# Appendix: Limits and scaling of resonant activation

## A.1 Model and dimensionless groups

A tunnel diode of capacitance $C$ is fed through a load resistor $R$ from a source of voltage $V_s-\sigma(t)V_n$, with $V_n>0$. The dichotomous variable $\sigma=\pm1$ flips at rate $g$ in each direction. The diode voltage $V$ is measured from its operating point on the low-voltage branch. We assume that for $0<V<W$ the diode current exceeds that of the mean load line by a constant $I_0$, that $V=0$ is reflecting, and that the diode has switched when it first reaches $V=W$. The thermal noise of the load at temperature $\Theta$ is taken as the sole Gaussian white noise. Charge balance gives

$$C\dot V=-I_0-\sigma\frac{V_n}{R}+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=\frac{2k_B\Theta}{R}\,\delta(t-t'). \tag{1}$$

This is the Doering–Gadoua model of diffusion on a linear ramp of fluctuating slope, with diffusion coefficient $D=k_B\Theta/(RC^2)$. The five quantities $W$, $D$, $I_0/C$, $V_n/(RC)$ and $g$ involve two dimensions, voltage and time. They therefore form a time scale and three dimensionless groups:

$$t_D=\frac{W^2}{D},\qquad u=\frac{I_0RCW}{k_B\Theta},\qquad a=\frac{V_nCW}{k_B\Theta},\qquad \gamma=g\,t_D. \tag{2}$$

The two barrier heights are $u_\pm=u\pm a$. From here on, times are in units of $t_D$, rates are in units of $1/t_D$, and $x=V/W$. The mean switching times $T_\pm(x)$ from position $x$ and state $\sigma=\pm1$ obey the backward equations

$$T_\pm''-u_\pm T_\pm'+\gamma\,(T_\mp-T_\pm)=-1,\qquad T_\pm'(0)=T_\pm(1)=0. \tag{3}$$

The combinations $S=(T_++T_-)/2$ and $\Delta=(T_+-T_-)/2$ satisfy the same boundary conditions and

$$S''-uS'-a\Delta'=-1,\qquad \Delta''-u\Delta'-aS'=2\gamma\Delta. \tag{4}$$

The diode starts at $x=0$ with both states equally likely, so the quantity sought is $T=S(0)$, a function of $u$, $a$ and $\gamma$.

## A.2 Static ramp and slow flipping

Two integrations of $f''-vf'=-s(x)$ with $f'(0)=f(1)=0$ give

$$f(0)=\int_0^1\varphi_v(1-y)\,s(y)\,dy,\qquad \varphi_v(x)=\frac{e^{vx}-1}{v}. \tag{5}$$

The choice $s=1$ yields the switching time over a static barrier $v$:

$$\tau(v)=\frac{e^v-1-v}{v^2}=\int_0^1(1-y)\,e^{vy}\,dy. \tag{6}$$

For $|v|\ll1$ the passage is diffusive, with $\tau\simeq1/2+v/6$. For $v\gg1$ it is activated, with $\tau\simeq e^v/v^2$ and a relative correction $-(1+v)e^{-v}$. For $v\ll-1$ it is a drift, with $\tau\simeq1/|v|-1/v^2$.

Write $\tau_\pm$ and $\varphi_\pm$ for the functions at $v=u_\pm$. Applying (5) to (3) gives

$$T_\pm(0)=\tau_\pm+\gamma\int_0^1\varphi_\pm(1-y)\,[T_\mp(y)-T_\pm(y)]\,dy. \tag{7}$$

At $\gamma=0$ the solutions are $T_\pm^{(0)}(y)=\int_y^1\varphi_\pm\,dx$, and $T$ equals $T_0=(\tau_++\tau_-)/2$. One iteration of (7) gives

$$T=T_0-\frac\gamma2\int_0^1[\varphi_+(1-y)-\varphi_-(1-y)]\,[T_+^{(0)}(y)-T_-^{(0)}(y)]\,dy+O(\gamma^2). \tag{8}$$

Both brackets are positive because $\varphi_v$ increases with $v$. Slow flipping thus shortens the switching time.

## A.3 Fast flipping and the existence of a minimum

Applying (5) to the first of equations (4) and integrating by parts gives

$$T=\tau(u)+a\,\varphi_u(1)\,\Delta(0)-a\int_0^1e^{u(1-y)}\Delta(y)\,dy. \tag{9}$$

Let $\epsilon=(2\gamma)^{-1/2}$ tend to zero at fixed $u$ and $a$. To leading order $S'=-\varphi_u$, and the second of equations (4) gives $\Delta=a\epsilon^2\varphi_u(x)$ in the interior. Layers of width $\epsilon$ restore the two boundary conditions:

$$\Delta\simeq a\epsilon^2\left[\varphi_u(x)-\varphi_u(1)\,e^{-(1-x)/\epsilon}+\epsilon\,e^{-x/\epsilon}\right].$$

In (9) each layer contributes $a^2\epsilon^3\varphi_u(1)$, so that

$$T=\tau(u)-\frac{a^2\,[\varphi_u(1)-\tau(u)]}{2\gamma}+\frac{2a^2\varphi_u(1)}{(2\gamma)^{3/2}}+O(\gamma^{-2}). \tag{10}$$

The limit is the time for the averaged potential. It is approached from below, since $\varphi_u(1)-\tau(u)=\int_0^1ye^{uy}dy>0$. The integral in (6) shows that $\tau$ is strictly convex, so $T_0>\tau(u)$. The continuous function $T(\gamma)$ therefore starts above its limit and ends by rising towards it. It has a minimum at a finite flipping rate for every real $u$ and every $a>0$, and this minimum is resonant activation.

## A.4 The kinetic regime

For $u_-\gg1$ the weights $\varphi_\pm(1-y)$ in (7) are concentrated at $y\lesssim1/u_\pm$. The kinetic approximation replaces $T_\pm(y)$ by $T_\pm(0)$ under the integral. With escape rates $k_\pm=1/\tau_\pm$, this leaves $(k_\pm+\gamma)T_\pm(0)-\gamma T_\mp(0)=1$. In terms of $\bar k=(k_++k_-)/2$ the solution is

$$T_{\rm kin}=\frac{2\gamma+\bar k}{k_+k_-+2\gamma\bar k}=T_0\,\frac{1+\gamma/\gamma_2}{1+\gamma/\gamma_1},\qquad \gamma_1=\frac{1}{\tau_++\tau_-},\quad \gamma_2=\frac{\bar k}{2}. \tag{11}$$

Since $\gamma_2/\gamma_1=\bar k^2/(k_+k_-)>1$, this function falls monotonically from $T_0$ to the plateau $1/\bar k$. Its two ends are

$$T_{\rm kin}\simeq T_0-\frac\gamma2(\tau_+-\tau_-)^2\quad(\gamma\ll\gamma_1),\qquad T_{\rm kin}\simeq\frac1{\bar k}+\frac{(k_--k_+)^2}{8\bar k^2\gamma}\quad(\gamma\gg\gamma_1). \tag{12}$$

For $k_+\ll k_-$ the crossovers separate into $\gamma_1\simeq k_+$ and $\gamma_2\simeq k_-/4$. Between them $T\simeq1/(2\gamma)$: half of the realisations start under the high barrier and wait a mean time $1/\gamma$ for the first flip.

For small amplitude, expanding (11) with $\tau$ and its derivatives taken at $u$, and with $k=1/\tau$, gives

$$T_{\rm kin}=\tau+a^2\left[\frac{\tau''}{2}-\frac{\tau'^2}{\tau}\,\frac{2\gamma}{k+2\gamma}\right]+O(a^4).$$

For $u\to\infty$ at fixed $a$, the rates tend to $k_\pm=ke^{\mp a}$. The slow limit, the plateau and the fast limit then stand in the ratio $\cosh a:1/\cosh a:1$, and $\gamma_2/\gamma_1=\cosh^2a$. The crossover in amplitude is thus $a\sim1$. Below it $T_{\rm kin}/\tau$ drops from $1+a^2/2$ to $1-a^2/2$ in a single step at $\gamma=k/2$, and above it the three levels separate exponentially.

## A.5 Full solution and the rise from the plateau

Take $0<a<u$. Equations (4) have the particular solution $S'=1/u$, $\Delta=-a/(2\gamma u)$. Their homogeneous solutions are $\Delta=e^{\lambda x}$, $S'=a\lambda e^{\lambda x}/(\lambda-u)$, where

$$\lambda(\lambda-u_+)(\lambda-u_-)=2\gamma(\lambda-u). \tag{13}$$

Comparing the two sides at $\lambda=0$, $u_-$, $u$ and $u_+$ locates the roots: $\lambda_0<0$, $u_-<\lambda_1<u$ and $\lambda_2>u_+$. The conditions $S'(0)=\Delta'(0)=\Delta(1)=0$ fix the amplitudes $b_j$ of the three modes:

$$\sum_j\frac{a\lambda_jb_j}{\lambda_j-u}=-\frac1u,\qquad \sum_j\lambda_jb_j=0,\qquad \sum_jb_je^{\lambda_j}=\frac{a}{2\gamma u}.$$

Integrating $S'$ with $S(1)=0$ gives the solution for all $\gamma>0$:

$$T=-\frac1u-a\sum_{j=0}^{2}b_j\,\frac{e^{\lambda_j}-1}{\lambda_j-u}. \tag{14}$$

Now let $u_-\gg1$ and $a\gg1$, so that $e^{\lambda_2}\gg e^{\lambda_1}\gg1$. For $\gamma\gg k_-$ the third condition reduces to $b_2e^{\lambda_2}\simeq-b_1e^{\lambda_1}$. The amplitude $b_2$ then drops out of the first two conditions, which give

$$b_1=\frac{(u-\lambda_1)(u-\lambda_0)}{ua\lambda_1(\lambda_1-\lambda_0)},\qquad b_0=-\frac{\lambda_1}{\lambda_0}\,b_1.$$

The terms of (14) that carry $e^{\lambda_1}$ sum to the high-barrier form

$$T_h=\frac{(u-\lambda_0)(\lambda_2-\lambda_1)}{u\lambda_1(\lambda_1-\lambda_0)(\lambda_2-u)}\;e^{\lambda_1}. \tag{15}$$

The root $\lambda_1$ is an effective barrier. By (13), $2\gamma=\lambda_1[a^2-(u-\lambda_1)^2]/(u-\lambda_1)$, so $\lambda_1$ climbs monotonically from $u_-$ to $u$ as $\gamma$ grows. The two ends of this climb define two more crossovers.

For small $\gamma$ the roots are

$$\lambda_0\simeq-\frac{\gamma}{u_+}-\frac{\gamma}{u_-},\qquad \lambda_1\simeq u_-+\frac{\gamma}{u_-},\qquad \lambda_2\simeq u_++\frac{\gamma}{u_+}.$$

The exponent has grown by about one at $\gamma_3=u_-$. In physical units this rate is the inverse of the traversal time $t_{\rm tr}=CW/(I_0-V_n/R)$, the time needed to drift across the window in the low-barrier state.

For large $\gamma$, $\lambda_1\simeq u-a^2u/(2\gamma)$, which matches the leading correction in (10) for $u\gg1$. The exponent comes within about one of $u$ at $\gamma_4=a^2u/2$. The rise thus begins at the traversal rate, whereas the averaged potential applies for $\gamma\gg\gamma_4$, a rate higher by the factor $a^2u/(2u_-)$.

## A.6 Position of the minimum and scaling with temperature

Keep $u_-\gg1$ and $a\gg1$, and take $k_+\ll\gamma\ll u_-$. Then $b_1\simeq1/u_-^2$ and $b_0\simeq u_+/(2\gamma u)$. The terms omitted from the third condition, $b_0e^{\lambda_0}-a/(2\gamma u)$, sum to $1/(2\gamma)$ at leading order and add this amount to $T$. Inserting the small-$\gamma$ roots in (15) gives

$$T\simeq\frac{2}{k_-}(1+\kappa\gamma)+\frac1{2\gamma},\qquad \kappa=\frac1{u_-}-\frac3{u_-^2}-\frac1{au_+}. \tag{16}$$

Comparison with (12) shows that $\kappa\gamma$ is the leading relative error of the kinetic approximation on the plateau. Minimising (16) gives

$$\gamma_*=\frac12\sqrt{\frac{k_-}{\kappa}},\qquad T_*=\frac2{k_-}\left(1+\sqrt{\kappa k_-}\right). \tag{17}$$

To leading order $\kappa=1/u_-$, so $\gamma_*\simeq\sqrt{\gamma_2\gamma_3}$. On a logarithmic axis the minimum lies at the centre of the plateau.

At fixed circuit parameters and fixed $g$, the groups $u$, $a$ and $\gamma$ all scale as $1/\Theta$, while $\gamma/u_-=g\,t_{\rm tr}$ is constant. As $\Theta\to0$, equation (15) therefore gives

$$\tfrac12k_-T\to e^{g\,t_{\rm tr}},$$

the reciprocal of the probability that the low barrier persists for one traversal time. Denote the physical crossover rates by $g_i=\gamma_i/t_D$. Up to powers of $\Theta$, $g_1\propto e^{-u_+}$, $g_2\propto e^{-u_-}$ and $g_*\propto e^{-u_-/2}$. The rate $g_3=1/t_{\rm tr}$ is independent of temperature, and $g_4\propto\Theta^{-2}$. Cooling thus widens the plateau and moves the minimum to slower flipping, with half the activation energy of the low barrier.

## A.7 Vanishing mean barrier

At $u=0$ the ramp flips between uphill and downhill. The first of equations (4) integrates to $S'=-x+a[\Delta-\Delta(0)]$. With $\mu^2=a^2+2\gamma$, the second becomes $\Delta''-\mu^2\Delta=-ax-a^2\Delta(0)$, and its solution with $\Delta'(0)=0$ is

$$\Delta=\frac{ax+\Delta(0)\,(a^2+2\gamma\cosh\mu x)}{\mu^2}-\frac{a\sinh\mu x}{\mu^3}.$$

Fixing $\Delta(0)$ by $\Delta(1)=0$ and integrating $S'$ gives

$$T=\frac12-\frac{a^2}{2\mu^2}+\frac{a^2(\cosh\mu-1)}{\mu^4}-\frac{2\gamma a^2(\sinh\mu-\mu)^2}{\mu^4(a^2+2\gamma\cosh\mu)}. \tag{18}$$

For $a\ll1$, with $m=\sqrt{2\gamma}$, this is $T=1/2+a^2F(m)+O(a^4)$, where

$$F(m)=-\frac1{2m^2}+\frac{\cosh m-1}{m^4}-\frac{(\sinh m-m)^2}{m^4\cosh m}.$$

The minimum is $F$ = −0.00623 at $\gamma$ = 10.1. Its position is set by the diffusion time and is independent of the amplitude at this order.

For $a\gg1$, put $\gamma=za$ with $z$ fixed. Dropping exponentially small terms from (18) leaves $T=\gamma/\mu^2+a^2[2\mu-1+a^2/(2\gamma)]/\mu^4$, which expands to

$$T=\frac1a\left(2+z+\frac1{2z}\right)-\frac{3+6z+2z^2}{a^2}+O(a^{-3}).$$

To leading order the minimum is $T=(2+\sqrt2)/a$ at $\gamma=a/\sqrt2$. The drift time $1/a$ now sets both the escape and the traversal, so the plateau shrinks to a single scale.

## A.8 Numbers for a model diode

The model diode has the assumed parameters $C$ = 10 fF, $R$ = 10000 Ω, $W$ = 20 mV, $I_0$ = 40 nA and $V_n$ = 0.15 mV, and it is held at $\Theta$ = 300 K. All results below belong to this model. Equation (2) gives $t_D$ = 96.6 ns, $u$ = 19.3 and $a$ = 7.24, so the barriers are $u_-$ = 12.1 and $u_+$ = 26.6. The traversal time is 8 ns.

The mean switching time is 23.4 s for slow flipping, 0.232 ms on the plateau and 63.3 ms for fast flipping. The crossovers are as follows.

| Crossover | Rate (1/s) | Behaviour above it |
|---|---|---|
| $g_1$ | 0.0214 | time falls as $1/(2g)$ |
| $g_2$ | 2160 | plateau |
| $g_3$ | 1.25 × 10⁸ | effective barrier climbs |
| $g_4$ | 5.25 × 10⁹ | averaged potential |

The next table compares the switching times $t_DT$ from the three formulas.

| $g$ (1/s) | Full, (14) (s) | Kinetic, (11) (s) | High barrier, (15) (s) |
|---|---|---|---|
| 0.001 | 22.4 | 22.4 | – |
| 1 | 0.490 | 0.490 | – |
| 1000 | 7.32 × 10⁻⁴ | 7.32 × 10⁻⁴ | – |
| 1 × 10⁵ | 2.37 × 10⁻⁴ | 2.37 × 10⁻⁴ | – |
| 1 × 10⁷ | 2.45 × 10⁻⁴ | 2.32 × 10⁻⁴ | 2.45 × 10⁻⁴ |
| 1 × 10⁹ | 0.00389 | 2.32 × 10⁻⁴ | 0.00389 |
| 1 × 10¹¹ | 0.0603 | 2.32 × 10⁻⁴ | 0.0603 |

The kinetic formula agrees with (14) to within one per cent in the first four rows, and the high-barrier formula does so in the last three. At $g_3$ the switching time is 0.67 per cent of its fast limit, and at $g_4$ it is 44 per cent.

The mean switching time $t_DT$ from (14) is plotted against the flipping rate at $u$ = 19.3 and $a$ = 7.24, with symbols for the tabulated values of (11) and, above $g_3$, of (15). The curve falls as $1/(2g)$ between $g_1$ and $g_2$, rests on the plateau near 0.232 ms, and climbs around $g_3$ and $g_4$ towards the fast limit of 63.3 ms. The kinetic values follow the fall but then remain on the plateau, whereas the high-barrier values follow the rise.

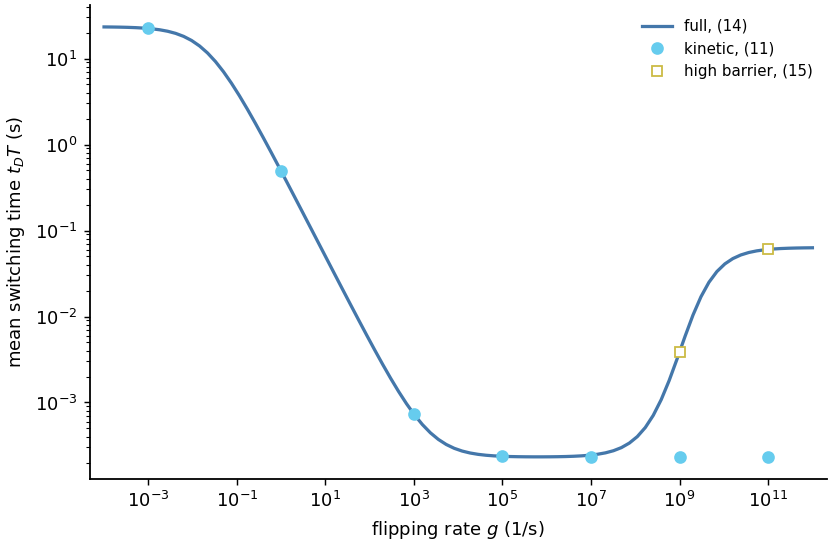

Numerical minimisation of (14) gives 0.233 ms at $g$ = 6.25 × 10⁵ per second. Equation (17), with $\kappa$ = 0.0571, gives 0.233 ms at 6.26 × 10⁵ per second. At the minimum the model diode switches faster than in the slow limit by a factor of 1.00 × 10⁵, and faster than in the averaged potential by a factor of 271.